# Balanced 2-1 fork for true and complement signals

## Result

A 2-1 fork turns one input signal into a true copy and a complement. The true copy passes through two inverters in series, the complement through one. Let the fork present the total input capacitance $C_{\rm in}$, and let each leg drive the load $HC_{\rm in}$, with $H>0$. The two-inverter leg takes the fraction $b$ of the input capacitance and the one-inverter leg takes $1-b$. Delays are expressed in the unit $\tau$ of an inverter, and $p\ge 0$ is the parasitic delay of an inverter in that unit.

When the two-inverter leg is sized for its least delay, the leg delays are equal if and only if

$$
2\sqrt{\frac{H}{b}}+2p=\frac{H}{1-b}+p ,\qquad 0<b<1. \tag{1}
$$

This equation has one solution $b$. The common delay is

$$
D=2\sqrt{\frac{H}{b}}+2p=\frac{H}{1-b}+p . \tag{2}
$$

Among all choices of the split and of the second inverter in the pair, this design alone gives the smallest value of the slower leg's delay.

An equivalent form uses the stage effort $s=\sqrt{H/b}$ of the pair. It is the one positive root of

$$
2s^3+(p-H)s^2-2Hs-pH=0, \tag{3}
$$

and it lies in the interval

$$
\sqrt H<s\le s_0,\qquad s_0=\frac{H+\sqrt{H^2+16H}}{4}. \tag{4}
$$

The three input capacitances follow from $s$:

| Inverter | Input capacitance |
|---|---|
| first of the pair | $bC_{\rm in}=HC_{\rm in}/s^2$ |
| second of the pair | $HC_{\rm in}/s$ |
| single inverter | $(1-b)C_{\rm in}$ |

## Premises and conventions

1. All inverters are scaled copies of one template. A copy with input capacitance $C$ has transistor widths multiplied by $C/C_0$, where $C_0$ is the template's input capacitance. Its output resistance is $R_0C_0/C$ and its parasitic output capacitance is $C_{p0}C/C_0$.
2. The delay of a stage is $\kappa$ times its output resistance times the total capacitance at its output. The constant $\kappa$ is the same for every stage and for rising and falling outputs.
3. The capacitance at an output consists of the parasitic capacitance of the driving inverter and the input capacitance or load that it drives. Any wire capacitance at a leg's output is counted in the load $HC_{\rm in}$.
4. Sizes vary continuously.
5. $H$ is defined per leg, so the two loads together amount to $2HC_{\rm in}$.

## Proof

### Delay of one inverter

An inverter with input capacitance $C$ that drives the capacitance $C_{\rm out}$ has, by premises 1 to 3, the delay

$$
t=\kappa\,\frac{R_0C_0}{C}\left(C_{\rm out}+\frac{C_{p0}}{C_0}C\right)
=\kappa R_0C_0\left(\frac{C_{\rm out}}{C}+\frac{C_{p0}}{C_0}\right).
$$

With $\tau=\kappa R_0C_0$ and $p=C_{p0}/C_0$ this becomes

$$
\frac{t}{\tau}=\frac{C_{\rm out}}{C}+p . \tag{5}
$$

The ratio $C_{\rm out}/C$ is the stage effort of the inverter, whose logical effort is 1 by convention. The parasitic term $p$ does not depend on the inverter's size, because its resistance and its parasitic capacitance scale inversely to each other.

### Delay of the one-inverter leg

The single inverter has input capacitance $(1-b)C_{\rm in}$ and drives $HC_{\rm in}$. Equation (5) gives

$$
D_1(b)=\frac{H}{1-b}+p . \tag{6}
$$

Once the split is chosen, this leg has no further size to adjust.

### Least delay of the two-inverter leg

The first inverter of the pair has input capacitance $bC_{\rm in}$. Let the second have input capacitance $C_2$, and define the first stage effort as $x=C_2/(bC_{\rm in})$. The second stage effort is then

$$
\frac{HC_{\rm in}}{C_2}=\frac{H}{bx}.
$$

The product of the two efforts is $H/b$, whatever the value of $C_2$. Adding the stage delays from (5) gives

$$
D_{\rm pair}(b,x)=x+\frac{H}{bx}+2p .
$$

Completing the square in $\sqrt{x}$ and $\sqrt{H/(bx)}$ yields

$$
D_{\rm pair}(b,x)=2\sqrt{\frac Hb}+2p+\left(\sqrt{x}-\sqrt{\frac{H}{bx}}\right)^2 . \tag{7}
$$

The square is nonnegative and vanishes only when $x=H/(bx)$, that is, when $x=\sqrt{H/b}$. Both stages then carry the same effort $s=\sqrt{H/b}$, and the least delay is

$$
D_2(b)=2\sqrt{\frac Hb}+2p . \tag{8}
$$

The second inverter has the input capacitance $C_2=s\,bC_{\rm in}=HC_{\rm in}/s$.

Setting (8) equal to (6) gives equation (1).

### One and only one balancing split

Subtract the right-hand side of (8) from that of (6):

$$
f(b)=D_1(b)-D_2(b)=\frac{H}{1-b}-2\sqrt{\frac Hb}-p . \tag{9}
$$

Its derivative is

$$
f'(b)=\frac{H}{(1-b)^2}+\frac1b\sqrt{\frac Hb}>0 ,\qquad 0<b<1 .
$$

So $f$ is continuous and strictly increasing. As $b\to0$, the term $-2\sqrt{H/b}$ tends to $-\infty$ while the other terms stay finite. As $b\to1$, the term $H/(1-b)$ tends to $+\infty$ while the others stay finite. The intermediate value theorem gives a zero of $f$ in $(0,1)$, and strict monotonicity excludes a second one. Equation (1) therefore fixes the split, and (2) then fixes the common delay.

### The balanced fork minimises the slower leg's delay

Let $b_*$ denote the balancing split and $D$ its common delay. Take any other split $b$ and any effort $x$ in the pair.

- If $b<b_*$, then (7) and (8) give $D_{\rm pair}(b,x)\ge D_2(b)>D_2(b_*)=D$, because $D_2$ decreases with $b$.
- If $b>b_*$, then $D_1(b)>D_1(b_*)=D$, because $D_1$ increases with $b$.
- If $b=b_*$ but $x\ne\sqrt{H/b_*}$, then the square in (7) is positive and $D_{\rm pair}(b_*,x)>D$.

In each case one leg is slower than $D$. The balanced design with equal stage efforts is therefore the unique minimiser of $\max(D_{\rm pair},D_1)$.

The least-delay condition on the pair is needed for the split to be unique. For $b>b_*$, equation (9) gives $D_2(b)<D_1(b)$. By (7), moving $x$ away from $\sqrt{H/b}$ raises the pair's delay continuously and without bound, so some $x$ makes the legs equal at this split too. Their common delay is then $D_1(b)$, which exceeds $D$.

### Cubic form and bracket

Since $s=\sqrt{H/b}$, the split is $b=H/s^2$, and $0<b<1$ corresponds to $s>\sqrt H$. The one-inverter effort becomes

$$
\frac{H}{1-b}=\frac{H}{1-H/s^2}=\frac{Hs^2}{s^2-H}.
$$

Equation (1), with $p$ subtracted from both sides, reads

$$
2s+p=\frac{Hs^2}{s^2-H}.
$$

Multiplication by the positive quantity $s^2-H$ turns this into $g(s)=0$ with

$$
g(s)=(2s+p)(s^2-H)-Hs^2=2s^3+(p-H)s^2-2Hs-pH , \tag{10}
$$

which is equation (3). The map from $b$ to $s$ is one-to-one, so $g$ has one root with $s>\sqrt H$. For $0<s\le\sqrt H$ the first product in (10) is not positive and $-Hs^2$ is negative. Hence $g(s)<0$ there, and the root above $\sqrt H$ is the only positive root.

The bracket (4) follows from the signs of $g$ at its ends. At the lower end,

$$
g(\sqrt H)=-H^2<0 .
$$

The upper end $s_0$ is the positive solution of $2s^2-Hs-2H=0$, so that $s_0^2-H=Hs_0/2$. This also shows $s_0>\sqrt H$. Insertion into (10) gives

$$
g(s_0)=(2s_0+p)\frac{Hs_0}{2}-Hs_0^2=\frac{pHs_0}{2}\ge0 . \tag{11}
$$

The root therefore lies above $\sqrt H$ and no higher than $s_0$. For $p=0$, equation (11) gives $g(s_0)=0$, and the effort is $s=s_0$ in closed form. For $p>0$, bisection between the two ends converges to the root.

## Consequences for sizing

**Comparison with an equal split.** Because $f$ increases, the balancing split lies below one half exactly when $f(1/2)>0$. By (9), this condition is

$$
p<2H-2\sqrt{2H}. \tag{12}
$$

With $b=1/2$ and a least-delay pair, the one-inverter leg is later by $f(1/2)=2H-2\sqrt{2H}-p$ in units of $\tau$. A negative value means that it is earlier.

**Change of parasitic delay at fixed $H$.** Let $p$ rise to $p'$, and let $b$ and $b'$ be the corresponding balancing splits. At the old split, the new difference (9) equals $p-p'<0$. Since (9) increases with the split, $b'>b$. The one-inverter expression in (2) then gives $D'-D>p'-p$, because $H/(1-b)$ has grown. The two-inverter expression gives $D'-D<2(p'-p)$, because $\sqrt{H/b}$ has fallen. Together,

$$
p'-p<D'-D<2(p'-p). \tag{13}
$$

**Change of load at fixed $p$.** Division of $f(b)=0$ by $\sqrt H$ gives

$$
\frac{\sqrt H}{1-b}-\frac{2}{\sqrt b}-\frac{p}{\sqrt H}=0 .
$$

At fixed $b$ the left-hand side increases with $H$, and at fixed $H$ it increases with $b$. A larger $H$ therefore requires a smaller $b$. The effort $s=\sqrt{H/b}$ and the delay $D=2s+2p$ both increase.

**Skew from a wrong parasitic delay.** Suppose the fork is sized with $p$, but every inverter has the parasitic delay $p'$. The pair contains two parasitic terms and the single inverter one. Since the efforts are balanced for $p$, the arrival difference is

$$
D_{\rm pair}-D_1=\left(2\sqrt{\frac Hb}+2p'\right)-\left(\frac H{1-b}+p'\right)=p'-p . \tag{14}
$$

A positive value means that the true output arrives later than the complement.

## Numerical illustration: local clock generator for a latch

A local generator receives a clock and supplies a latch with the clock and its inverse. The two-inverter leg supplies the clock, and the one-inverter leg supplies the inverse clock. The given data are $H=$ 3 and $C_{\rm in}=$ 10 fF, so each leg drives 30 fF. The assumed inverter parameters are $p=$ 1 and $\tau=$ 4 ps. The results below belong to this model inverter.

**Stage effort.** With these data, (3) becomes

$$
2s^3-2s^2-6s-3=0 .
$$

The bracket (4) runs from 1.732 to 2.637. The cubic has the value −9.00 at the lower end and 3.96 at the upper end. Its root is $s=$ 2.4644.

**Split.** The fraction for the pair is $b=H/s^2=$ 0.4940, which leaves $1-b=$ 0.5060 for the single inverter. The limit in (12) is 1.101. The assumed $p$ lies below it, in agreement with $b<1/2$.

How does the slower leg's delay depend on the split? The plot shows the least delay (8) of the pair and the delay (6) of the single inverter against $b$, with $H=$ 3 and $p=$ 1 held fixed. The pair is slower to the left of the crossing and the single inverter to the right, so the slower leg's delay is smallest where the curves meet, at $b=$ 0.4940.

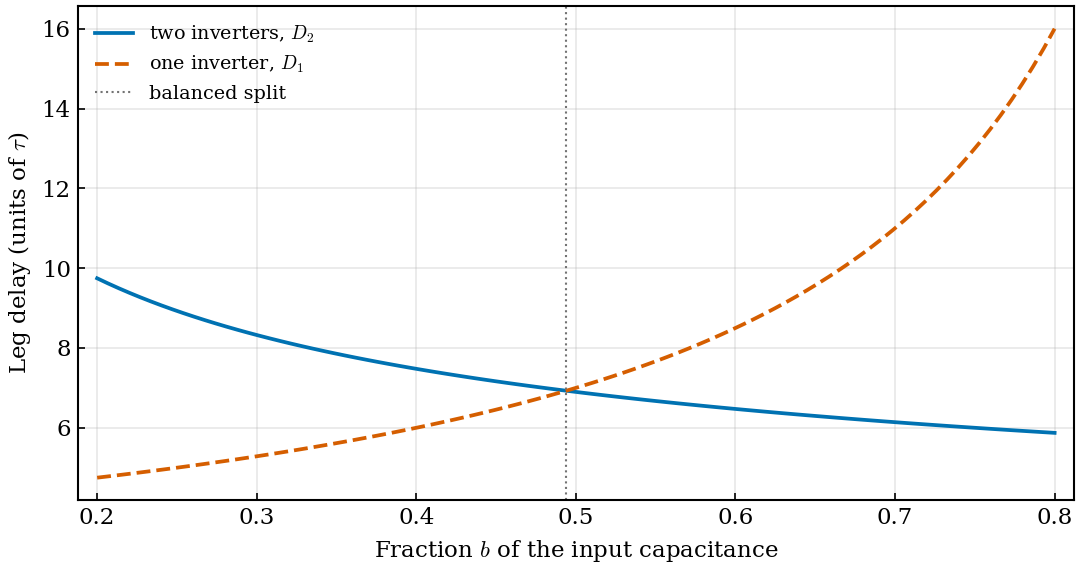

**Sizes and delays.** The capacitances and the stage delays from (5) are:

| Inverter | Input capacitance (fF) | Driven capacitance (fF) | Stage effort | Delay (ps) |
|---|---:|---:|---:|---:|
| first of the pair | 4.940 | 12.17 | 2.464 | 13.86 |
| second of the pair | 12.17 | 30.00 | 2.464 | 13.86 |
| single inverter | 5.060 | 30.00 | 5.929 | 27.71 |

The two delays of the pair add up to 27.71 ps, and the single inverter takes 27.71 ps. The common delay is $D=$ 6.929 in units of $\tau$.

**Equal split for comparison.** With $b=1/2$ and a least-delay pair, the clock would arrive after 27.60 ps and the inverse clock after 28.00 ps. The balanced split removes this difference of 0.404 ps and shortens the slower leg's delay by 0.285 ps.

**Skew from the parasitic delay.** If the inverters have an assumed parasitic delay $p'=$ 1.2 while the sizes in the table are kept, (14) makes the clock later than its inverse by 0.800 ps. Rebalancing for $p'$ moves the split to $b'=$ 0.5058 and gives the common delay 29.08 ps.